**Stepwise charging of a cryogenic gate line: heat per pulse and its response to changed conditions**

**Result**

A line of capacitance C is charged from 0 to V through M equal voltage steps and settles fully after each one. The heat released in the series resistance is

Q_up = CV²/(2M).

The return to 0 through the same levels releases the same heat, so one symmetric charge-discharge cycle releases

Q = CV²/M.

Neither expression contains the resistance. Compared with a cycle of one step up and one step down, the fraction 1 − 1/M of the heat is saved.

Premises and conventions:

- C is independent of voltage, and the line has no leakage and no inductance.
- The levels come from ideal voltage sources that can take charge back. Energy returned to a source is not counted as heat.
- The whole series resistance R, switch included, sits on the cold stage. The energy needed to operate the switches is not counted.
- The step height is δ = V/M, and Q without an index is the heat per full cycle.

**Proof**

At the k-th switching the source moves from (k − 1)δ to kδ. The overdrive u, which is the source voltage minus the line voltage, starts at δ and obeys RC du/dt = −u. Hence u = δ exp(−t/RC), and the heat of the step is

∫₀^∞ (u²/R) dt = (δ²/R)(RC/2) = Cδ²/2.

The resistance cancels because the power scales as 1/R and the duration as R. Summing M steps gives MC(V/M)²/2 = CV²/(2M).

An energy balance gives the same heat without Ohm's law. During step k the source delivers the charge Cδ at the voltage kδ, which is the work kCδ². The stored energy grows by Cδ²[k² − (k − 1)²]/2 = Cδ²(k − 1/2). The difference, Cδ²/2, is heat for any switch characteristic that lets the line settle fully.

On the way down, the overdrive starts at −δ in each of the M steps. Its square is unchanged, so the heat is again CV²/(2M), and the cycle total is CV²/M.

**Question**

A wiring bus for the gates of silicon quantum dots has C = 50 pF and carries pulses of V = 10 mV at 20 mK. The model assumes M = 4 steps, R = 1000 Ω and a pulse period of 10 µs, divided equally among the 2M dwells. How does the heat per cycle respond to each of these changes, made one at a time from the reference state?

A. The number of steps rises to 8.
B. The amplitude rises to 20 mV, with the number of steps kept.
C. The amplitude rises to 20 mV, with the step height kept.
D. The resistance rises to 2000 Ω.
E. The temperature rises to 40 mK, with C and R kept.
F. The steps become unequal: 4.0, 2.0, 2.0 and 2.0 mV going up, and the same levels in reverse going down.
G. All dwells except the last of each ramp shrink to 2 RC. The last dwell takes up the released time.

Cases A to F are evaluated in the limit of full settling. In G, full settling is kept for the last dwell of each ramp.

**Prediction by reasoning**

A. The heat falls by half. Each step is half as high and releases a quarter of the heat, while there are twice as many steps.

B. The heat rises fourfold. The number of steps is unchanged, but each is twice as high.

C. The heat rises twofold. Each step releases the same heat as before, and there are twice as many. The response to amplitude therefore depends on what is held fixed: it is quadratic at fixed M and linear at fixed δ.

D. The heat does not change. The current starts at half its former value but lasts twice as long. The peak power falls by half and the time constant doubles.

E. The mean heat does not change. Thermal noise adds a fluctuation to the line voltage, but in a linear circuit its variance does not depend on the source level. The mean fluctuation energy is the same before and after a step and drops out of the balance. What does change is the least work needed to pump the heat out, which falls because the cold stage is warmer.

F. The heat rises. It is proportional to the sum of the squared step heights, and for a fixed sum and a fixed number of steps this is smallest when all steps are equal. The relative increase is the mean square of the relative deviations from the equal height.

G. The heat rises. Charge that has not arrived when a dwell ends must be supplied later, from a higher level. The source does more work for the same final stored energy, and the excess becomes heat. With r = exp(−t_d/RC) for a dwell t_d, at least the charge rCδ is missing at each of the M − 1 early switchings, and each such charge costs an extra δ. Relative to the ramp heat MCδ²/2, the increase is at least 2(M − 1)r/M, which is 20.3 percent here.

**Calculation**

*Reference state.* The step height is 2.50 mV. The heat per cycle is

Q = CV²/M = 1.25 fJ,

and the mean load on the cold stage is 125 pW. A cycle with a single step each way would release 5 fJ, a load of 500 pW. The time constant RC is 50 ns and each dwell lasts 1250 ns, so a fraction 1.4 × 10⁻¹¹ of the initial overdrive remains at its end. In A, C and D the corresponding fraction is 3.7 × 10⁻⁶.

*A. More steps.* With M = 8, Q = 0.625 fJ. The ratio to the reference is 0.500, as predicted.

*B. Higher amplitude, same number of steps.* Q = 5 fJ, which is 4 times the reference heat.

*C. Higher amplitude, same step height.* Substituting M = V/δ in the result gives Q = CVδ. The ramp now needs 8 steps, and Q = 2.50 fJ, which is 2 times the reference heat.

*D. Higher resistance.* The peak power δ²/R falls from 6.25 to 3.12 nW, while RC rises from 50 to 100 ns. The heat of one step is the peak power times RC/2. This product stays at 0.156 fJ, and the 2M steps of a cycle again give 1.25 fJ.

*E. Higher temperature.* Let the line voltage be v + ξ, with mean v and a fluctuation ξ of zero mean and variance s². The mean stored energy is C(v² + s²)/2. The term Cs²/2 is the same at the beginning and end of a settled step, and the mean charge delivered is still Cδ. The mean heat therefore remains 1.25 fJ per cycle.

By Carnot's theorem, moving the heat Q from temperature T to a higher temperature T_h takes at least the work Q(T_h/T − 1). For an assumed T_h = 300 K, this minimum falls from 18.7 to 9.37 pJ per cycle. The ratio is (T_h/T₂ − 1)/(T_h/T₁ − 1), with T₁ and T₂ the old and new cold temperatures. Since T₂ = 2T₁, it lies just below 1/2. The temperature thus acts on the cost of removing the heat and leaves the heat itself unchanged.

*F. Unequal steps.* Write the step heights as δ(1 + e_k), where the deviations e_k sum to zero. The cycle heat is

Q = C Σ δ²(1 + e_k)² = (CV²/M)(1 + ⟨e²⟩),

where ⟨e²⟩ is the mean of e_k² over the M steps. The linear term vanishes, so a small error in the levels enters in second order. Here ⟨e²⟩ = 0.120 and Q = 1.40 fJ, an increase of 12 percent.

*G. Shorter dwells.* Let u_k be the overdrive just after the k-th switching. Then u₁ = δ and u_(k+1) = δ + r u_k, which gives

u_k = δ(1 − r^k)/(1 − r).

At the end of dwell k the charge C r u_k is missing. Each missing charge is raised by one further step δ before the line can receive it. The extra source work on the ramp is therefore Cδr Σ u_k, summed from k = 1 to M − 1. The final stored energy is unchanged, so this work is heat. Division by MCδ²/2 gives the relative increase

g = [2r/(M(1 − r))] · [M − 1 − r(1 − r^(M−1))/(1 − r)].

The descending ramp obeys the same equations with the sign of the overdrive reversed, so g applies to the whole cycle. For dwells of 2 RC, r = 0.135 and g = 0.223. The heat rises to 1.53 fJ, an increase of 22.3 percent. This exceeds the lower bound of 20.3 percent because the missing charge accumulates from step to step.

The formula also shows when the resistance begins to matter. Written out, g = (2/M) Σ (r + r² + … + r^k), summed over k from 1 to M − 1, so for M > 1 it grows with r. At a fixed early dwell t_d, a larger R raises r and with it the heat. As r → 1, g tends to M − 1. The ramp heat then becomes M · CV²/(2M) = CV²/2, the value for a single step, and the whole saving is lost.

The early dwell t_d, in units of RC, is varied in the plot of the heat per cycle for M = 2, 4 and 8, with C = 50 pF and V = 10 mV held fixed and the last dwell of each ramp settling fully. Towards short dwells all three curves approach the 5 fJ of a cycle with a single step each way, while towards long dwells each levels off at its own CV²/M. The vertical line marks the dwell of case G.

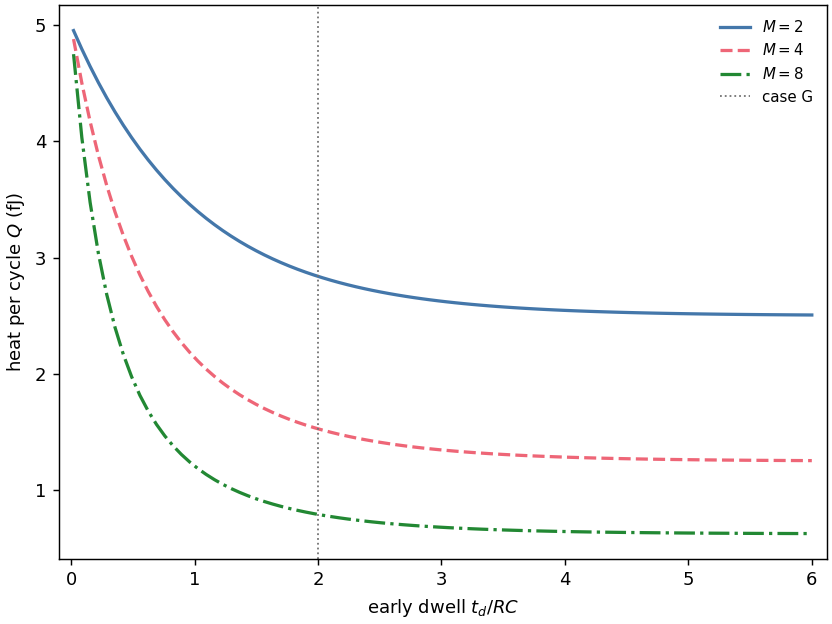

